## Margin comments on stress build-up in a blocked copper line

**The passage under comment.** A line of length $L$ with blocked ends, free of stress at $t=0$, carries a constant current. At its cathode end the stress is

$$s(0,t)=GL\left[\frac12-\frac{4}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2\pi^2\kappa t/L^2}}{n^2}\right],\qquad n=1,3,5,\dots$$

Just above threshold, a critical stress $s_c$ is reached at

$$t\simeq\frac{L^2}{\pi^2\kappa}\ln\frac{8/\pi^2}{1-2s_c/(GL)} .$$

**Beside "stress": signs and the equation.** Let $s$ be the hydrostatic stress, positive in tension, and let $x$ run from the cathode end ($x=0$) to the anode end ($x=L$). The electron wind pushes atoms towards $+x$ with force $Z^*e\rho j$. An atom of volume $\Omega$ has the stress-dependent chemical potential $-\Omega s$, which adds the force $\Omega\,\partial s/\partial x$. With diffusivity $D$ the atomic flux is

$$J=\frac{D}{k_BT}\left(G+\frac{\partial s}{\partial x}\right),\qquad G=\frac{Z^*e\rho j}{\Omega}.$$

Removing atoms raises the tension: a relative loss $ds/B$ of atoms raises $s$ by $ds$. For constant coefficients, conservation of atoms then gives

$$\frac{\partial s}{\partial t}=\kappa\frac{\partial^2 s}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{k_BT}.$$

**Beside "$B$": why a soft dielectric matters.** Under tension $s$ the metal dilates by $s/K$, and the walls move inward, reducing the cavity volume by a fraction $s/M$. Both changes reduce the number of atoms needed to fill the cavity, so

$$\frac1B=\frac1K+\frac1M .$$

For cubic copper $K=(C_{11}+2C_{12})/3$. The compiled room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke) give $K=$ 137 GPa, which the model keeps at the line temperature. An assumed wall stiffness $M=$ 10 GPa represents the low-k dielectric. Then $B=$ 9.32 GPa, less than a tenth of $K$.

**Beside "blocked": where the series comes from.** No flux at the ends means $\partial s/\partial x=-G$ there. The number of atoms is conserved, so the mean stress stays zero and the final profile is $G(L/2-x)$. Its cosine expansion is

$$G\left(\frac L2-x\right)=\frac{4GL}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{\cos(n\pi x/L)}{n^2}.$$

Subtract this expansion from the final profile, with each term multiplied by its decay factor $e^{-n^2\pi^2\kappa t/L^2}$. The difference obeys the equation and the end conditions, and vanishes at $t=0$. Setting $x=0$ gives the quoted series.

**Beside "line": the numbers used below.** The given conditions are $T=$ 600 K, $j=$ 10⁶ A/cm² and $L=$ 100 µm. The remaining parameters are assumed: $D=$ 10⁻¹⁶ m²/s, $\Omega=$ 0.012 nm³, $Z^*=$ 1, $\rho=$ 3 × 10⁻⁸ Ω m and $s_c=$ 40 MPa. They give $G=$ 4.01 MPa/µm and $\kappa=$ 1.35 × 10⁻¹⁵ m²/s. All times below are those of this model.

### A wrong attempt

**Wrong: this comment contains a deliberate error.** "The higher modes decay faster than the first, so I keep $n=1$:

$$s(0,t)=GL\left[\frac12-\frac4{\pi^2}e^{-\pi^2\kappa t/L^2}\right].$$

Setting this equal to $s_c$ and solving for $t$ gives the logarithmic formula. For the line of 100 µm it yields a nucleation time of 2.67 h."

**The symptom.** Put $t=0$ into the attempted stress. It gives $GL(1/2-4/\pi^2)=$ 37.9 MPa in a line that was declared stress-free. Most of the critical stress has been supplied by the truncation.

A second check is to lengthen the line to 200 µm at the same $G$. The attempted formula then returns −87.4 h, a negative time. This happens whenever $2s_c/(GL)<1-8/\pi^2$.

**The faulty line.** The error is "so I keep $n=1$". Faster decay removes the higher modes after sufficient time, but at $t=0$ every mode has its full amplitude. The early stress is a small difference between $1/2$ and the whole sum, so the omitted terms matter. At the true nucleation time found below, the partial sums give:

| Modes kept | Cathode stress (MPa) |
|---|---|
| 1 | 50.01 |
| 1, 3 | 41.02 |
| 1, 3, 5 | 40.08 |
| 1, 3, 5, 7 | 40.00 |

### The mended derivation

**Early times: sum all the modes.** Write $\tau=\kappa t/L^2$. Differentiating the full series for $\tau>0$ gives

$$\frac{1}{GL}\frac{ds(0,\tau)}{d\tau}=4\sum_{n\ \mathrm{odd}}e^{-n^2\pi^2\tau}.$$

Poisson summation turns the right-hand side into

$$\frac{1}{\sqrt{\pi\tau}}\left[1+2\sum_{m=1}^{\infty}(-1)^m e^{-m^2/(4\tau)}\right].$$

The terms alternate and decrease in size, so the bracket lies between $1-2e^{-1/(4\tau)}$ and $1$. Integrating the leading term from zero stress gives

$$s(0,t)\simeq 2G\sqrt{\frac{\kappa t}{\pi}},\qquad t\simeq\frac{\pi s_c^2}{4\kappa G^2}.$$

The relative overshoot of this stress is at most $2e^{-1/(4\tau)}$. The length has cancelled from the time: at this order the cathode end does not feel the far end.

For the line of 100 µm the mended time is 16.1 h. The overshoot bound there is 2.75 × 10⁻¹⁴, so the square-root law serves.

**Late times: what the logarithm leaves out.** Let $\delta=1-2s_c/(GL)$ and $q=e^{-\pi^2\tau}$. For $0<\delta<1$ the full nucleation condition is

$$\delta=\frac8{\pi^2}\left(q+\frac{q^9}{9}+\frac{q^{25}}{25}+\cdots\right).$$

Taking out the factor $q$ and then the logarithm gives

$$\pi^2\tau=\ln\frac{8}{\pi^2\delta}+\ln\left(1+\frac{q^8}{9}+\frac{q^{24}}{25}+\cdots\right).$$

The second logarithm is positive, so the one-mode time is too short. Because $q\le\pi^2\delta/8$, this correction vanishes as $\delta\to0$. That limit justifies the formula "just above threshold". Each tenfold reduction of $\delta$ at fixed $L$ and $\kappa$ then adds a delay tending to $L^2\ln 10/(\pi^2\kappa)$.

**A line where one mode suffices.** The threshold length is $2s_c/G=$ 20.0 µm. For a line of 22 µm the logarithmic formula gives 21.9 h, and the omitted modes change this time by a fraction of 1.43 × 10⁻⁹.

At which line lengths can each of the two approximations be trusted? The plot shows the nucleation time against $L$ from all modes, from the logarithmic formula and from the square-root law, with $G=$ 4.01 MPa/µm, $\kappa=$ 1.35 × 10⁻¹⁵ m²/s and $s_c=$ 40 MPa held fixed. The full result follows the logarithmic formula just above threshold and levels off at the square-root law in longer lines, where the logarithmic formula falls away and finally turns negative.

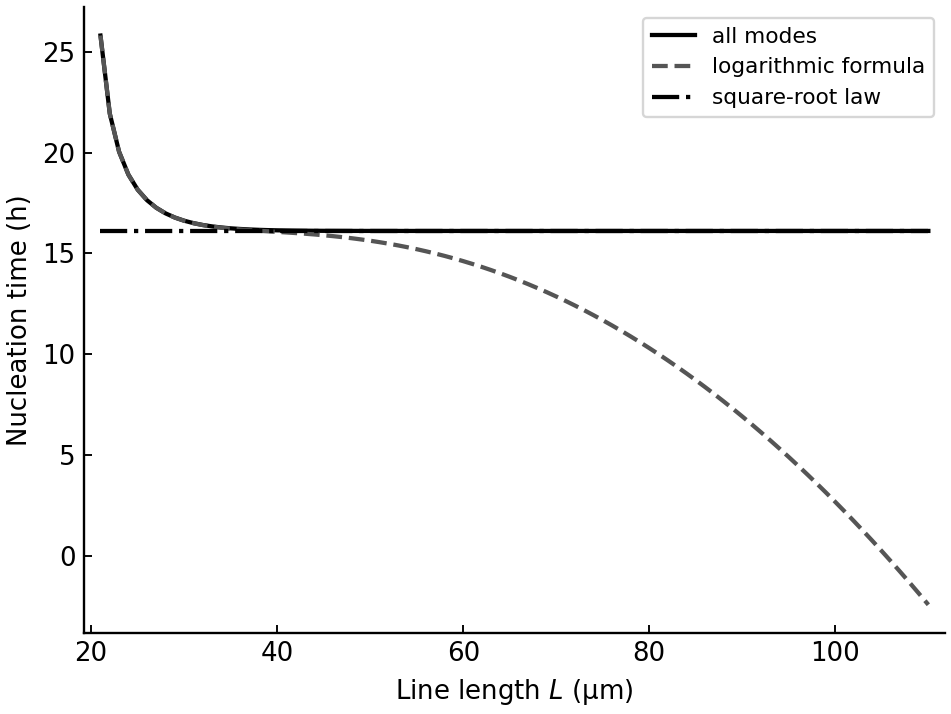

### The size of the error

**Beside the wrong answer.** For the line of 100 µm the results compare as follows:

| Quantity | One mode | All modes |
|---|---|---|
| Nucleation time (h) | 2.67 | 16.1 |
| Stress at the one-mode time (MPa) | 40 | 16.3 |

The attempt predicts nucleation too early by a factor of 6.05, or by 13.5 h. At its predicted moment the true stress is less than half of $s_c$.

Both times scale as $1/B$ when the other parameters are fixed. The soft dielectric therefore leaves the error factor unchanged but stretches the error in hours: relative to rigid walls, where $B=K$, it is larger by $K/B=$ 14.7. The threshold $GL=2s_c$ does not contain $B$, so the soft walls delay nucleation without moving the threshold.